# Critical supersaturation for wurtzite nucleation in droplet-fed nanowires

## Model and conventions

A III–V wire grows along the cubic [111] direction beneath a liquid droplet supplied by molecular beams. It grows one layer of III–V pairs at a time, and each layer starts as a two-dimensional nucleus on the flat top facet. The rim of this facet, where solid, liquid and vapour meet, is the *triple line*. The index $j$ stands for zincblende (ZB) or wurtzite (WZ). The results hold under four premises.

1. **Supersaturation.** The beams act through the chemical potentials of the two species in the liquid. The supersaturation per pair, $\Delta\mu=\mu_{\rm III}+\mu_{\rm V}-\mu_{\rm ZB}$, is measured from the ZB solid for both kinds of nucleus. It is positive and stays constant while a nucleus forms. Equivalently, $\Delta\mu=k_BT\ln S$, where $S$ is the product of the two activities divided by its value in equilibrium with ZB.
2. **Stacking.** Each layer takes one of three lateral positions A, B or C, different from that of the layer below. On a stack ending in AB, a layer at C is in the ZB position and a layer at A is in the WZ position. The WZ position costs an extra free energy $\psi>0$ per pair, whatever the deeper stacking.
3. **Nucleus.** A nucleus is one layer high, with vertical edges and a fixed shape. Its number of pairs $n$ is a continuous variable, and its surface energies do not depend on $n$. Its top face has the same energy per area as the facet it covers. Both stackings have the same volume per pair $\Omega$ and layer height $h$.
4. **Droplet.** The droplet is a spherical cap pinned at the rim. Its contact angle $\beta$ is measured inside the liquid from the top facet. Nucleation leaves the combined volume of liquid and nucleus unchanged, and the change of the liquid surface is taken to first order in $h$. The rim is treated as straight over the length of a nucleus.

## Problem 1. The bulk term

Express $\Omega$, $h$ and the area per pair in a layer through the cubic lattice parameter $a$. Then find the part of the formation free energy that is proportional to $n$.

**Solution.** The cubic cell holds four pairs, and its body diagonal, of length $\sqrt3\,a$, spans three layers. Hence

$$\Omega=\frac{a^3}{4},\qquad h=\frac{a}{\sqrt3},\qquad A_p=\frac{\Omega}{h}=\frac{\sqrt3}{4}a^2 ,$$

and a nucleus of $n$ pairs covers the area $A=nA_p$.

Moving $n$ pairs from the liquid into ZB positions changes the free energy by $-n\Delta\mu$. Placing them in WZ positions adds $n\psi$. With $\psi_{\rm ZB}=0$ and $\psi_{\rm WZ}=\psi$, both cases read

$$\Delta F_{\rm bulk}=-(\Delta\mu-\psi_j)\,n. \tag{1}$$

The driving force for a WZ nucleus is thus $\Delta\mu-\psi$. In the crystal ABAB… every layer is in the WZ position, and in ABCABC… every layer is in the ZB position. In this model $\psi$ is therefore also the bulk free-energy difference per pair between the two structures.

## Problem 2. The effective edge energy

A nucleus of perimeter $P$ has a fraction $x$ of that perimeter on the triple line, with $0<x<1$. Its edge has the energy per area $\gamma_L$ where it faces the liquid, the same for both stackings, and $\gamma_j$ where it faces the vapour. The liquid–vapour surface has the energy per area $\gamma_{LV}$. Write the edge contribution as $PhG_j$ and find $G_j$.

**Solution.** The edge inside the liquid costs $(1-x)Ph\gamma_L$, and the edge facing the vapour costs $xPh\gamma_j$. A third term arises because the nucleus lifts the boundary of the liquid surface by $h$ along the length $\ell=xP$.

The first variation of the area of a surface of constant mean curvature has two parts. One is proportional to the change of enclosed volume, which is zero by premise 4. The other comes from the moving boundary: each unit length of boundary removes an area equal to its displacement along the surface. The liquid surface leaves the rim at the angle $\beta$ to the facet, so a vertical displacement $h$ has the component $h\sin\beta$ along it. The liquid area therefore changes by

$$\Delta A_{LV}=-\ell h\sin\beta. \tag{2}$$

Lifting the whole rim gives a check. A cap of base radius $R$ and height $H=R\tan(\beta/2)$ has the area $\pi(R^2+H^2)$ and the volume $\pi H(3R^2+H^2)/6$. At fixed $R$,

$$\frac{dA_{LV}}{dV}=\frac{4H}{R^2+H^2}=\frac{2\sin\beta}{R}.$$

A full layer takes the volume $\pi R^2h$ from the cap, so the area changes by $-2\pi Rh\sin\beta$. This is Eq. (2) with $\ell=2\pi R$.

The three terms add up to $PhG_j$, with

$$G_j=(1-x)\gamma_L+x\left(\gamma_j-\gamma_{LV}\sin\beta\right). \tag{3}$$

The effective edge energy $G_j$ is an energy per area of edge face, and $hG_j$ is the energy per length of edge. The difference between the two stackings,

$$\delta=G_{\rm ZB}-G_{\rm WZ}=x\left(\gamma_{\rm ZB}-\gamma_{\rm WZ}\right), \tag{4}$$

does not depend on the contact angle. From here on, both $G_j$ are taken to be positive.

## Problem 3. The nucleation barrier

Describe the shape by the size-independent ratio $\kappa=P/\sqrt A$. Find the critical size $n_j^*$ and the barrier $W_j$, defined as the maximum of the formation free energy over $n$. Evaluate the shape factor for an equilateral triangle.

**Solution.** With $A=n\Omega/h$, the area of the edge face is

$$Ph=\kappa\sqrt{n\Omega h}=2\sqrt{Cn},\qquad C=\frac{\kappa^2\Omega h}{4}.$$

Adding the edge term to Eq. (1) gives the formation free energy

$$\Delta F_j(n)=-(\Delta\mu-\psi_j)\,n+2G_j\sqrt{Cn}. \tag{5}$$

If $\Delta\mu\le\psi_j$, this function rises without bound and there is no finite barrier. If $\Delta\mu>\psi_j$, the derivative

$$\frac{d\Delta F_j}{dn}=-(\Delta\mu-\psi_j)+G_j\sqrt{\frac Cn}$$

falls steadily from positive to negative values as $n$ grows. Its single zero marks the maximum. There the bulk term equals $-CG_j^2/(\Delta\mu-\psi_j)$, and the edge term is twice as large with the opposite sign. Thus

$$n_j^*=\frac{CG_j^2}{(\Delta\mu-\psi_j)^2},\qquad W_j=\frac{CG_j^2}{\Delta\mu-\psi_j}. \tag{6}$$

Differentiating the barrier gives $dW_j/d\Delta\mu=-n_j^*$. A rise in supersaturation lowers each barrier at a rate equal to the number of pairs in its critical nucleus.

An equilateral triangle of side $L$ has $P=3L$ and $A=\sqrt3L^2/4$. It follows that

$$\kappa^2=12\sqrt3,\qquad C=3\sqrt3\,\Omega h=\tfrac34a^4,\qquad L=a\sqrt n .$$

With one side on the triple line, $x=1/3$.

## Problem 4. The critical supersaturation

Two triple-line nuclei have equal shape, meaning the same $\kappa$ and the same $x$. One is in the ZB position and the other in the WZ position. For which supersaturations is the WZ barrier the lower one?

**Solution.** For $\Delta\mu\le\psi$ the WZ nucleus has no finite barrier, so take $\Delta\mu>\psi$. Define $\eta=G_{\rm WZ}/G_{\rm ZB}$. Equal shape makes $C$ common to both nuclei, and Eq. (6) gives

$$\frac{W_{\rm WZ}}{W_{\rm ZB}}=\eta^2\,\frac{\Delta\mu}{\Delta\mu-\psi}. \tag{7}$$

The last fraction is the stacking penalty. It exceeds 1 and decreases towards 1 as the supersaturation rises. Since $\Delta\mu-\psi$ is positive, multiplying by it preserves an inequality:

$$W_{\rm WZ}<W_{\rm ZB}\iff\eta^2\Delta\mu<\Delta\mu-\psi\iff(1-\eta^2)\,\Delta\mu>\psi .$$

For $\eta\ge1$ the left side of the last inequality is zero or negative, and no supersaturation satisfies it. For $0<G_{\rm WZ}<G_{\rm ZB}$ we can divide by $1-\eta^2$. **The wurtzite barrier is then the lower one precisely when**

$$\boxed{\;\Delta\mu>\Delta\mu_c=\frac{\psi}{1-\left(G_{\rm WZ}/G_{\rm ZB}\right)^2}\;} \tag{8}$$

Because $0<1-\eta^2<1$, the threshold exceeds $\psi$, so Eq. (8) already contains the condition for a finite WZ barrier.

The constant $C$ has cancelled from the threshold, but it sets the height at which the two barriers cross:

$$W_c=\frac{CG_{\rm ZB}^2}{\Delta\mu_c}=\frac{C\left(G_{\rm ZB}^2-G_{\rm WZ}^2\right)}{\psi}. \tag{9}$$

The contact angle enters through $\eta=1-\delta/G_{\rm ZB}$. At fixed $\delta>0$, a smaller $G_{\rm ZB}$ gives a smaller $\eta$ and a lower threshold. By Eq. (3), the threshold is therefore lowest at $\beta=\pi/2$.

## Problem 5. Competition from the interior of the facet

Nuclei with the same $\kappa$ can also form away from the rim. Taking $\gamma_{\rm WZ}<\gamma_{\rm ZB}$, find when the triple-line WZ nucleus has the lowest of the four barriers.

**Solution.** An interior nucleus has $x=0$, so its edge energy is $\gamma_L$ for both stackings. Equation (7) with $\eta=1$ shows that the interior WZ barrier lies above the interior ZB barrier. It remains to compare the triple-line WZ nucleus with the two ZB nuclei.

The two ZB nuclei have the same driving force, so the lower barrier belongs to the smaller edge energy,

$$G_0=\min\left(G_{\rm ZB},\gamma_L\right).$$

Repeating Problem 4 with $G_0$ in place of $G_{\rm ZB}$ gives the conditions

$$G_{\rm WZ}<G_0,\qquad \Delta\mu>\frac{\psi}{1-\left(G_{\rm WZ}/G_0\right)^2}. \tag{10}$$

From Eq. (3), $G_j-\gamma_L=x(\gamma_j-\gamma_L-\gamma_{LV}\sin\beta)$. Hence $G_j<\gamma_L$ is equivalent to

$$\sin\beta>s_j,\qquad s_j=\frac{\gamma_j-\gamma_L}{\gamma_{LV}}. \tag{11}$$

Since $s_{\rm WZ}<s_{\rm ZB}$, there are three cases.

- For $\sin\beta\ge s_{\rm ZB}$, we have $G_0=G_{\rm ZB}$, and Eq. (8) decides among all four nuclei.
- For $s_{\rm WZ}<\sin\beta<s_{\rm ZB}$, the competitor is the interior ZB nucleus. The threshold lies above that of Eq. (8) and diverges as $\sin\beta$ falls to $s_{\rm WZ}$.
- For $\sin\beta\le s_{\rm WZ}$, no supersaturation gives WZ the lowest barrier.

## Problem 6. From barriers to a layer fraction

Consider the layers that start at the triple line, with $0<\eta<1$. Assume that the two kinds of nucleus appear as independent Poisson events with rates $J_j=J_0\exp(-W_j/k_BT)$ and a common prefactor $J_0$. The first nucleus to appear fixes the stacking of its layer. Find the probability $p$ of a WZ layer and its largest value as $\Delta\mu$ varies.

**Solution.** The probability that no nucleus has appeared by the time $t$ is $\exp[-(J_{\rm WZ}+J_{\rm ZB})t]$. Multiplying by $J_{\rm WZ}\,dt$ and integrating over all positive times gives

$$p=\frac{J_{\rm WZ}}{J_{\rm WZ}+J_{\rm ZB}}=\frac{1}{1+\exp(-D/k_BT)}, \tag{12}$$

where the barrier advantage of WZ is

$$D=W_{\rm ZB}-W_{\rm WZ}=CG_{\rm ZB}^2\left[\frac1{\Delta\mu}-\frac{\eta^2}{\Delta\mu-\psi}\right].$$

At $\Delta\mu_c$ the advantage vanishes and $p=1/2$. The critical supersaturation is thus the point at which both stackings are equally likely.

By Problem 3, $dD/d\Delta\mu=n^*_{\rm WZ}-n^*_{\rm ZB}$. According to Eq. (6), this slope is positive while $\eta\,\Delta\mu>\Delta\mu-\psi$ and negative once the inequality reverses. The advantage therefore peaks at

$$\Delta\mu_m=\frac{\psi}{1-\eta}=(1+\eta)\,\Delta\mu_c. \tag{13}$$

There $\Delta\mu_m-\psi=\eta\,\Delta\mu_m$, and the bracket in $D$ becomes $(1-\eta)/\Delta\mu_m=(1-\eta)^2/\psi$. With $\delta=(1-\eta)G_{\rm ZB}$,

$$D_{\max}=\frac{C\delta^2}{\psi},\qquad p_{\max}=\frac{1}{1+\exp\left[-C\delta^2/(\psi k_BT)\right]}. \tag{14}$$

Since $\delta$ does not depend on $\beta$, the contact angle moves the position of this maximum and leaves its height unchanged.

## Problem 7. The threshold of a model InP wire

Represent an InP wire with a small ZB–WZ energy difference by the assumed parameters below. All numerical results from here on belong to this model and are not measured properties of InP.

| Assumed parameter | Value |
|---|---|
| Cubic lattice parameter $a$ | 0.6 nm |
| Stacking cost $\psi$ per In–P pair | 10 meV |
| Edge against liquid, $\gamma_L$ | 0.20 J/m² |
| ZB edge against vapour, $\gamma_{\rm ZB}$ | 1.05 J/m² |
| WZ edge against vapour, $\gamma_{\rm WZ}$ | 1.00 J/m² |
| Liquid against vapour, $\gamma_{LV}$ | 1.00 J/m² |

The nuclei are equilateral triangles, with one side on the rim when they form at the triple line. The wire grows at 700 K with a contact angle of 110°. Find the critical supersaturation, the corresponding activity ratio, and the barrier and critical sizes at the threshold.

**Solution.** Problems 1 and 3 give $\Omega$ = 0.0540 nm³, $h$ = 0.346 nm and $C$ = 0.0972 nm⁴. Equation (3) with $x=1/3$ gives $G_{\rm ZB}$ = 0.170 J/m² and $G_{\rm WZ}$ = 0.153 J/m².

These values satisfy $0<G_{\rm WZ}<G_{\rm ZB}<\gamma_L$. The wire is in the first case of Problem 5, and Eq. (8) applies. With $\eta$ = 0.9020 and $1-\eta^2$ = 0.186, the critical supersaturation is

**$\Delta\mu_c$ = 53.7 meV per pair.**

The stacking cost is 0.166 of the thermal energy $k_BT$ = 60.3 meV. The threshold is 5.37 times the stacking cost, because the WZ edge energy lies 9.8 percent below the ZB one. In terms of the liquid, the product of the In and P activities has to exceed its equilibrium value by the factor $S_c=\exp(\Delta\mu_c/k_BT)$ = 2.43.

By Eq. (9), the barriers cross at $W_c$ = 2.04 eV, or 33.8 times $k_BT$. The critical ZB nucleus then holds 38.1 pairs and has a side of 3.70 nm. The critical WZ nucleus holds 46.8 pairs and has a side of 4.10 nm. The WZ nucleus is the larger one, so its barrier falls faster as the supersaturation rises through the threshold.

## Problem 8. Phase purity of the model wire

Tabulate the barriers and the WZ probability of the triple-line nuclei on both sides of the threshold. Can the supersaturation be set to reach a target of $p_0$ = 0.99? If not, which parameters have to change?

**Solution.** Equations (6) and (12) give the following values.

| $\Delta\mu$ (meV) | $W_{\rm ZB}$ (eV) | $W_{\rm WZ}$ (eV) | $p$ |
|---|---|---|---|
| 40 | 2.74 | 2.97 | 0.0208 |
| 50 | 2.19 | 2.23 | 0.350 |
| 70 | 1.57 | 1.49 | 0.789 |
| 100 | 1.10 | 0.991 | 0.851 |
| 140 | 0.783 | 0.686 | 0.833 |

The barriers change order between the second and third rows, which bracket $\Delta\mu_c$. The probability drops again in the last row, which lies beyond the maximum at $\Delta\mu_m$ = 102 meV. At that maximum, Eq. (14) gives $D_{\max}$ = 105 meV and $p_{\max}$ = 0.851. No supersaturation reaches the target with these parameters.

Solving Eq. (14) for $p_{\max}\ge p_0$ and inserting Eq. (4) gives the requirement

$$\frac{Cx^2\left(\gamma_{\rm ZB}-\gamma_{\rm WZ}\right)^2}{\psi\,k_BT}\ge\ln\frac{p_0}{1-p_0}.$$

At the same temperature and edge energies, the stacking cost would have to be at most 3.79 meV. At the original stacking cost, the difference $\gamma_{\rm ZB}-\gamma_{\rm WZ}$ would have to rise from 0.0500 J/m² to at least 0.0812 J/m². A smaller stacking cost acts in two ways: it lowers the threshold in proportion to $\psi$, and it raises the largest barrier advantage in proportion to $1/\psi$.

## Problem 9. The contact-angle window of the model wire

At fixed wire radius, the droplet volume sets the contact angle. Find how the threshold of the model InP wire changes with $\beta$, including the interior nuclei. Then find the range of angles in which WZ has the lowest barrier at $\Delta\mu$ = 100 meV.

**Solution.** Equation (11) gives $s_{\rm ZB}$ = 0.850 and $s_{\rm WZ}$ = 0.800. For angles above $\pi/2$, the interior nucleus becomes the ZB competitor at 121.8°, and the threshold diverges at 126.9°. Equations (3) and (10) give the values below.

| $\beta$ (degrees) | $G_{\rm WZ}$ (J/m²) | $G_{\rm ZB}$ (J/m²) | Site of lower ZB barrier | Threshold (meV) |
|---|---|---|---|---|
| 90 | 0.133 | 0.150 | triple line | 47.6 |
| 110 | 0.153 | 0.170 | triple line | 53.7 |
| 120 | 0.178 | 0.195 | triple line | 61.0 |
| 125 | 0.194 | 0.210 | interior | 159 |

The first row holds the smallest value that $G_{\rm WZ}$ takes. It is positive, so the barrier formulas apply at every angle.

At fixed supersaturation, define $q=\sqrt{1-\psi/\Delta\mu}$. Equation (10) then reads $G_{\rm WZ}<qG_0$, which combines $G_{\rm WZ}<q\gamma_L$ with $G_{\rm WZ}<q(G_{\rm WZ}+\delta)$. Together they require

$$G_{\rm WZ}<G_{\max}=\min\left(q\gamma_L,\ \frac{q\,\delta}{1-q}\right).$$

Inserting Eq. (3) turns this into a condition on the angle:

$$\sin\beta>\frac{1}{\gamma_{LV}}\left[\gamma_{\rm WZ}-\frac{G_{\max}-(1-x)\gamma_L}{x}\right].$$

Here $q$ = 0.949, and the two entries of the minimum are 0.190 J/m² and 0.308 J/m². The first is smaller, so the interior ZB nucleus sets the limit, and $\sin\beta$ has to exceed 0.831. At 100 meV per pair, the model InP wire has its lowest barrier for wurtzite at contact angles between 56.2° and 123.8°, and for zincblende outside this range.

The critical supersaturation of the model wire is plotted against the contact angle at $\psi$ = 10 meV and the assumed surface energies; WZ has the lowest barrier above the curve of Eq. (10), which meets the line $\Delta\mu$ = 100 meV at the two ends of the window. Between 58.2° and 121.8° this curve coincides with that of Eq. (8) and has a shallow minimum of 47.6 meV at 90°. Outside this interval the interior ZB nucleus is the competitor, and the threshold rises steeply above the value for the triple-line nuclei alone.

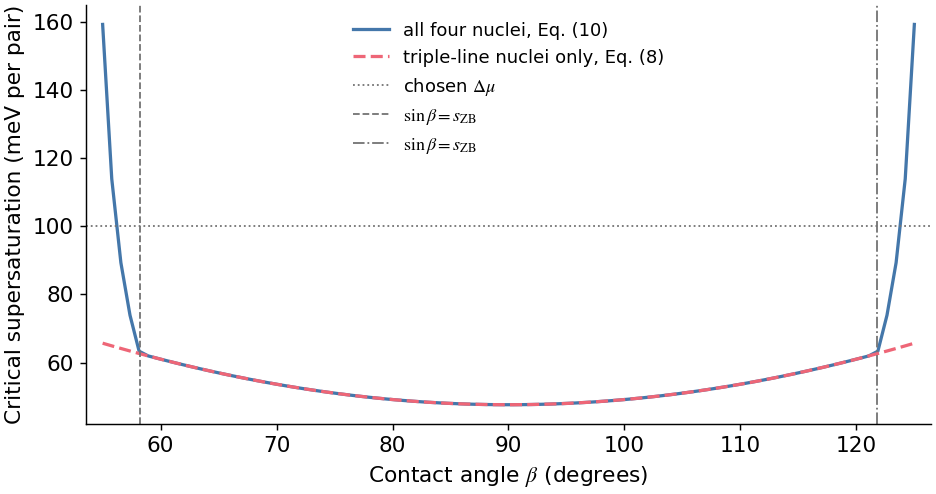

